# Effective Hamiltonian and particle rank of configuration-interaction corrections

I consider a nonrelativistic atom with a fixed nucleus and one open shell, $l^n$, outside closed shells. I write $H=H_0+V$, where $H_0$ is a sum of central-field one-electron Hamiltonians and $V$ is the electron repulsion minus the part of the central potential that stands in for it. The orbitals form a discrete orthonormal set with real radial functions.

The projector $P$ selects $l^n$, on which $H_0$ equals $E_0$. The projector $Q_\gamma$ selects another configuration $\gamma$, on which $H_0$ equals $E_0+\Delta_\gamma$, and $Q=\sum_\gamma Q_\gamma=1-P$. I assume $\Delta_\gamma\neq0$ for every configuration that $V$ couples to $l^n$, and I work to second order in $V$.

## Problem 1. Removing the other configurations

*Find an operator within $l^n$ that gives the energies through second order.*

**Solution.** Since $H_0$ does not connect configurations, $QHP=QVP$. I project $H\psi=E\psi$ with $P$ and with $Q$:

$$PHP\psi+PVQ\psi=EP\psi,\qquad QVP\psi+QHQ\psi=EQ\psi .$$

Where $E-QHQ$ is invertible in the $Q$ space, the second equation gives $Q\psi=(E-QHQ)^{-1}QVP\psi$. The first then becomes

$$\left[PHP+PVQ\,(E-QHQ)^{-1}QVP\right]P\psi=EP\psi .$$

The second term already contains $V$ twice. Replacing $E$ by $E_0$ and $QHQ$ by $QH_0Q$ therefore changes it in third and higher orders, and leaves one denominator per configuration:

$$H_{\rm eff}=PHP-\sum_\gamma\frac{W_\gamma}{\Delta_\gamma},\qquad W_\gamma=PVQ_\gamma VP. \tag{1}$$

Each $W_\gamma=(Q_\gamma VP)^\dagger(Q_\gamma VP)$ is positive semidefinite, so a configuration with $\Delta_\gamma>0$ raises no eigenvalue of $H_{\rm eff}$. Each $W_\gamma$ also commutes with the total $\mathbf L$ and $\mathbf S$, because $V$ and the projectors do.

## Problem 2. Closure and particle rank

*An operator has particle rank $r$ if its longest normal-ordered term contains $r$ creators and $r$ annihilators of the open shell. Bound the rank of $W_\gamma$ for each kind of excitation.*

**Solution.** I take the closed shells as the vacuum. An outer creator makes either an electron in an empty shell or a hole in a closed shell. Let $\gamma$ contain $p$ such electrons and holes in total.

In normal order each term of $V$ has at most four fermion operators, and a term with an outer annihilator gives zero on $P$. The terms that reach $\gamma$ thus contain $p$ outer creators and at most $4-p$ open-shell operators:

$$Q_\gamma VP=\sum_\mu O_\mu^\dagger T_\mu P .$$

Here $O_\mu^\dagger$ creates the outer state $\mu$, and $T_\mu$ acts within the open shell. All states of $\gamma$ share one denominator, so I can sum over them by closure. The outer states are orthonormal, which leaves

$$W_\gamma=\sum_\mu PT_\mu^\dagger T_\mu P. \tag{2}$$

Each product conserves the number of open-shell electrons and has at most $2(4-p)$ operators. Bringing it to normal order produces terms of the same length or shorter ones. The rank is therefore at most $4-p$.

| Electrons moved | $p$ | Rank at most |
|---|---|---|
| one, from $l$ to an empty shell | 1 | 3 |
| one, from a closed shell into $l$ | 1 | 3 |
| one, from a closed to an empty shell | 2 | 2 |
| two, from $l$ to empty shells | 2 | 2 |
| two, from closed shells into $l$ | 2 | 2 |
| one from $l$ and one from a closed shell, both to empty shells | 3 | 1 |
| two from closed shells, one into $l$ and one to an empty shell | 3 | 1 |
| two, from closed to empty shells | 4 | 0 |

Double excitations give at most two-body operators. Single excitations out of or into $l^n$ give at most three-body operators.

## Problem 3. What the two-body part does to the Slater integrals

*Decide which part of a correction of particle rank up to two can be absorbed in the Slater integrals $F^{(k)}$.*

**Solution.** Rotations do not mix normal-ordered parts of different particle rank, so each part commutes with $\mathbf L$ and $\mathbf S$. The one-body part is then proportional to $n$, and together with the constant it shifts all terms equally.

The two-body part is fixed by its eigenvalues in $l^2$. There each pair angular momentum $\lambda=0,\dots,2l$ occurs in one term, a singlet for even $\lambda$ and a triplet for odd $\lambda$. I call these pair energies $\epsilon_\lambda$.

I define unit tensors of tensor rank $k=0,\dots,2l$ by

$$\langle lm|u^{(k)}_q|lm'\rangle=(-1)^{l-m}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}.$$

By the scalar-product theorem of angular momentum theory, $\mathbf u_1^{(k)}\cdot\mathbf u_2^{(k)}$ has the eigenvalues

$$\tau_k(\lambda)=(-1)^\lambda\begin{Bmatrix}l&l&\lambda\\l&l&k\end{Bmatrix}.$$

The orthogonality of the 6j symbols gives any set of pair energies a unique expansion:

$$\epsilon_\lambda=\sum_kx_k\tau_k(\lambda),\qquad x_k=(2k+1)\sum_\lambda(2\lambda+1)\tau_k(\lambda)\epsilon_\lambda. \tag{3}$$

For the Coulomb repulsion, the multipole expansion gives $x_k=\rho_kF^{(k)}$, with

$$\rho_k=(2l+1)^2\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2,\qquad F^{(k)}=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}\chi^2(r_1)\chi^2(r_2)\,dr_1dr_2 .$$

Here $\chi$ is the normalised reduced radial function, and $r_<$ and $r_>$ are the smaller and larger radius. The factor $\rho_k$ vanishes for odd $k$ and is positive for even $k\le2l$. The even-rank part of a correction therefore merely renormalises the Slater integrals:

$$\delta F^{(k)}=x_k/\rho_k\qquad(k\text{ even}). \tag{4}$$

The odd-rank part cannot be absorbed, because the expansion (3) is unique. For example, $\mathbf u^{(1)}=\mathbf l/\sqrt{l(l+1)(2l+1)}$ in units with $\hbar=1$, so the $k=1$ part adds

$$x_1\,\frac{L(L+1)-nl(l+1)}{2l(l+1)(2l+1)}$$

to a term of orbital angular momentum $L$.

## Problem 4. The operator for 3d → 4d

*Construct $W$ for $3d^n\to3d^{n-1}4d$, and reduce it for $n=3$.*

**Solution.** Two kinds of matrix element enter. The first is $h$, the element between $3d$ and $4d$ of the kinetic energy, the nuclear attraction and the direct and exchange field of the closed shells. It is independent of the orbital and spin projections. The second is $R^{(k)}$, obtained from the $3d$ integral $F^{(k)}$ by replacing one factor $\chi_{3d}(r_1)$ with $\chi_{4d}(r_1)$.

Both shells have $l=2$, so the angular factors are those of the repulsion within $3d$, with $\rho_0=5$ and $\rho_2=\rho_4=10/7$. I define the Hermitian pair operator

$$w_{ij}=\sum_{k=0,2,4}\rho_kR^{(k)}\,\mathbf u_i^{(k)}\cdot\mathbf u_j^{(k)} .$$

Let $t_i$ replace the radial function of electron $i$ by $\chi_{4d}$. On antisymmetric states of $3d^n$,

$$Q_\gamma VP=\sum_it_i\Big(h+\sum_{j\ne i}w_{ij}\Big).$$

Pieces with different $i$ are orthogonal, because a different electron occupies $4d$. Closure gives

$$W=\sum_i\Big(h+\sum_{j\ne i}w_{ij}\Big)^2=nh^2+4h\sum_{i<j}w_{ij}+2\sum_{i<j}w_{ij}^2+\sum_{i,j,s\ \rm distinct}w_{ij}w_{is}. \tag{5}$$

The last sum is the three-body operator allowed by Problem 2: electron $i$ is excited by one partner and returned by another.

I introduce the Racah combinations

$$a=R^{(0)}-\tfrac19R^{(4)},\qquad b=\tfrac1{49}R^{(2)}-\tfrac5{441}R^{(4)},\qquad c=\tfrac5{63}R^{(4)},$$

and write $A,B,C$ for the same combinations of the $F^{(k)}$. Inserting the 6j symbols, I find that $v_{ij}=w_{ij}-a$ has the pair eigenvalues

$$(v_0,\dots,v_4)=(14b+7c,\ \ 7b,\ \ -3b+2c,\ \ -8b,\ \ 4b+2c). \tag{6}$$

For three electrons I set

$$\eta=h+2a,\qquad U=v_{12}+v_{13}+v_{23},\qquad Y=v_{12}^2+v_{13}^2+v_{23}^2 .$$

The bracket in (5) for electron 1 is $\eta+U-v_{23}$, and the other two follow by permutation. Their squares add to $3(\eta+U)^2-2(\eta+U)U+Y$, so

$$W=\left(3\eta^2+4\eta U+2Y\right)+\left(U^2-Y\right). \tag{7}$$

The first group has particle rank at most two. The second is the three-electron sum of (5) with $v$ in place of $w$. I take this as my convention for the three-body part; at fixed $n=3$ the pieces containing $a$ have moved into the first group.

## Problem 5. Values on the terms of d³

*Evaluate $U$ and $Y$ on the terms that occur once in $d^3$.*

**Solution.** The terms are ${}^4F$, ${}^4P$, ${}^2G$, ${}^2P$, ${}^2H$, ${}^2F$ and two ${}^2D$. On the ${}^2D$ pair, (7) is a relation between $2\times2$ matrices. On each of the other six terms, $U$ and $Y$ are numbers. A two-body operator there has the value $\sum_\lambda N_\lambda\epsilon_\lambda$, where $N_\lambda$ is the mean number of pairs with angular momentum $\lambda$.

To find $N_\lambda$, I couple electrons 1 and 2 to $\lambda$ and add electron 3 to reach $L$, which requires $|\lambda-2|\le L\le\lambda+2$. In this basis the orbital exchange $\Pi_{12}$ equals $(-1)^\lambda$. By recoupling, $\Pi_{13}$ and $\Pi_{23}$ both have the diagonal element

$$X=(2\lambda+1)\begin{Bmatrix}2&2&\lambda\\2&L&\lambda\end{Bmatrix}.$$

The projectors on totally symmetric and totally antisymmetric orbital states are $\frac16(1\pm\Pi_{12})(1\pm\Pi_{13}\pm\Pi_{23})$. Their diagonal elements are $\frac16[1\pm(-1)^\lambda](1\pm2X)$. The remainder, of mixed symmetry, has the diagonal element $\frac23[1-(-1)^\lambda X]$.

Quartets have antisymmetric orbital states, and doublets belong to the two-dimensional mixed representation. I multiply by three for the three pairs and divide by the dimension of the representation. For quartets this gives $N_\lambda=1-2X$ at odd $\lambda$ and zero at even $\lambda$. For doublets it gives $N_\lambda=1-(-1)^\lambda X$.

None of the six terms has $L=2$, so $N_0=0$. With (6), the sums $U=\sum N_\lambda v_\lambda$ and $Y=\sum N_\lambda v_\lambda^2$ are:

| Term | $N_1$ | $N_2$ | $N_3$ | $N_4$ | $U$ | $Y$ |
|---|---|---|---|---|---|---|
| ${}^4F$ | 3/5 | 0 | 12/5 | 0 | $-15b$ | $183b^2$ |
| ${}^4P$ | 8/5 | 0 | 7/5 | 0 | $0$ | $168b^2$ |
| ${}^2G$ | 0 | 5/7 | 3/2 | 11/14 | $-11b+3c$ | $115b^2+4bc+6c^2$ |
| ${}^2P$ | 7/10 | 3/2 | 4/5 | 0 | $-6b+3c$ | $99b^2-18bc+6c^2$ |
| ${}^2H$ | 0 | 0 | 3/2 | 3/2 | $-6b+3c$ | $120b^2+24bc+6c^2$ |
| ${}^2F$ | 6/5 | 3/7 | 3/10 | 15/14 | $9b+3c$ | $99b^2+12bc+6c^2$ |

The first-order energies are, up to a common constant, the $U$ column with $B,C$ in place of $b,c$. Thus ${}^2P$ and ${}^2H$ coincide in first order for any Slater integrals. In (7) they differ through $Y$ alone, and with $\Delta$ the denominator of $3d^24d$ I obtain

$$E({}^2P)-E({}^2H)=\frac{21b(b+2c)}{\Delta}. \tag{8}$$

## Problem 6. Is particle rank three reached?

*Show that for $b\ne0$ no operator of particle rank up to two reproduces $W$ in $3d^3$.*

**Solution.** For arbitrary pair energies the table gives

$$\begin{aligned}
d_1&=E({}^4P)-E({}^4F)=\epsilon_1-\epsilon_3,\\
d_2&=E({}^2G)-E({}^2H)=\tfrac57(\epsilon_2-\epsilon_4),\\
d_3&=E({}^2P)-E({}^2H)=\tfrac7{10}(\epsilon_1-\epsilon_3)+\tfrac32(\epsilon_2-\epsilon_4),\\
d_4&=E({}^2F)-E({}^2H)=\tfrac65(\epsilon_1-\epsilon_3)+\tfrac37(\epsilon_2-\epsilon_4).
\end{aligned}$$

Four intervals depend on two differences. The combinations

$$D_1=10d_3-7d_1-21d_2,\qquad D_2=5d_4-6d_1-3d_2$$

therefore vanish for every operator of particle rank up to two that commutes with $\mathbf L$ and $\mathbf S$. This covers $PHP$ and, by Problem 2, the second-order effect of every double excitation.

In (7), the constant, $U$ and $Y$ drop out of these combinations, leaving $U^2$. Its four intervals are $-225b^2$, $85b^2-30bc$, $0$ and $45b^2+90bc$. Including the factor $-1/\Delta$ of (1), I find

$$D_1=-\frac{210\,b(3c-b)}{\Delta},\qquad D_2=-\frac{60\,b(22b+9c)}{\Delta}. \tag{9}$$

If $b\ne0$, then $D_1=0$ requires $3c=b$, and in that case $22b+9c=25b\ne0$. At least one combination is nonzero, so the bound of three is reached. Both results are independent of $h$ and $R^{(0)}$.

## Problem 7. Cr³⁺ 3d³ with 3d²4d

*Model Cr³⁺ as $3d^3$ outside closed shells, perturbed by $3d^24d$ alone. Assume $F^{(2)}$ = 80000 cm⁻¹, $F^{(4)}$ = 50000 cm⁻¹, $R^{(2)}$ = 20000 cm⁻¹, $R^{(4)}$ = 14000 cm⁻¹ and $\Delta$ = 300000 cm⁻¹, with energies expressed as wavenumbers. Assume also that the configuration-average energy is stationary when $4d$ is mixed into the $3d$ orbital. Find the effective parameters and the term shifts.*

**Solution.** All numbers below belong to this model with its assumed parameters. The Racah combinations are $B$ = 1066, $C$ = 3968, $b$ = 249 and $c$ = 1111, all in cm⁻¹.

I first fix $\eta$. The change $\chi_{3d}\to\chi_{3d}+\xi\chi_{4d}$ adds $\xi\sum_it_i\psi$ to a state $\psi$, to first order in $\xi$. By Problem 4 its energy changes by $2\xi(3\eta+2\langle U\rangle)$.

The configuration average weights all 45 pair states equally. The levels (6) have degeneracies 1, 9, 5, 21 and 9, so their mean is $\bar v=7(c-2b)/9$, and the average of $U$ is $3\bar v$. Stationarity requires

$$\eta=-2\bar v=\tfrac{14}{9}(2b-c),$$

which is -952 cm⁻¹.

The two-body part of (7) contributes the pair energies $\epsilon_\lambda=-(4\eta v_\lambda+2v_\lambda^2)/\Delta$. Applying (3) to $v_\lambda^2$, I obtain the coefficients

$$\begin{aligned}
y_1&=-21(7b^2+2bc+c^2), & y_2&=45b^2+250bc+55c^2,\\
y_3&=-7(4b+c)(16b+7c), & y_4&=144b^2+324bc+99c^2 .
\end{aligned}$$

The $k=0$ coefficient shifts all terms equally. The $v_\lambda$ themselves have no odd-rank part, and their coefficients for $k=2,4$ are $\rho_kR^{(k)}$. Equations (3) and (4) then give

$$\delta F^{(k)}=-\frac{4\eta R^{(k)}+\frac75y_k}{\Delta}\quad(k=2,4),\qquad x_k=-\frac{2y_k}{\Delta}\quad(k=1,3).$$

With the split chosen in (7), the renormalisations are $\delta F^{(2)}$ = -399 cm⁻¹ and $\delta F^{(4)}$ = -853 cm⁻¹. The odd-rank parameters are $x_1$ = 311 cm⁻¹ and $x_3$ = 1158 cm⁻¹.

For the term shifts I insert the table of Problem 5 into the two groups of (7) and multiply by $-1/\Delta$. All entries are in cm⁻¹.

| Term | First-order energy above ${}^4F$ | Shift, rank up to two | Shift, three-body | Total shift |
|---|---|---|---|---|
| ${}^4F$ | 0 | -132.5 | -8.7 | -141.2 |
| ${}^4P$ | 15986 | -78.8 | 34.8 | -43.9 |
| ${}^2G$ | 16168 | -106.1 | 51.1 | -55.0 |
| ${}^2P$ | 21497 | -42.9 | 17.3 | -25.6 |
| ${}^2H$ | 21497 | -129.2 | 60.5 | -68.7 |
| ${}^2F$ | 37483 | -50.9 | -47.4 | -98.3 |

Every total shift is negative, in agreement with Problem 1. By (8), ${}^2P$ lies 43.2 cm⁻¹ above ${}^2H$. The even-rank two-body part contributes nothing to this interval. The odd-rank part, contained in $2Y$, gives twice the interval, and the three-body part, through $-Y$, removes half of that.

Equation (9) gives $D_1$ = -538 cm⁻¹ and $D_2$ = -773 cm⁻¹. Written in term energies, $D_2$ has coefficients whose absolute values add to 22. Any choice of Slater integrals and odd-rank two-body parameters therefore misses at least one of the model's term energies by $|D_2|/22$ = 35.1 cm⁻¹ or more.

Could another value of $R^{(4)}$ make both $D_1$ and $D_2$ vanish, as an operator of particle rank up to two requires? I plot the two combinations (9) against $R^{(4)}$, holding $R^{(2)}$ = 20000 cm⁻¹ and $\Delta$ = 300000 cm⁻¹ fixed. The curve for $D_1$ crosses zero alone at 1636 cm⁻¹, where $3c=b$, and the two vanish together only at 36000 cm⁻¹, where $b=0$.

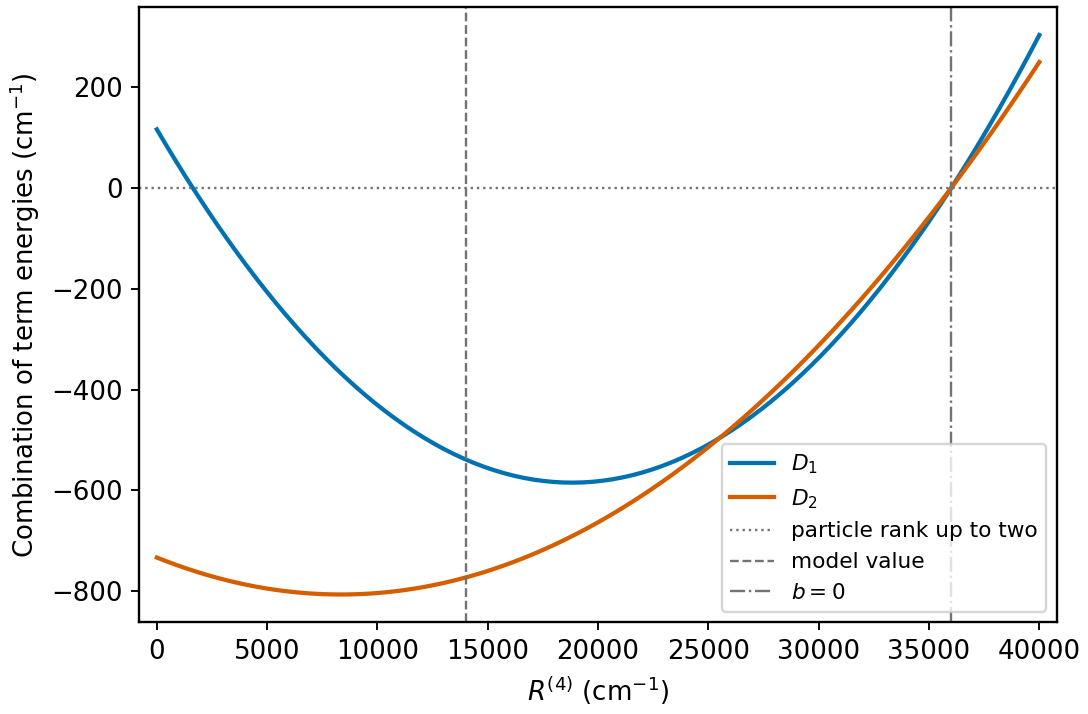

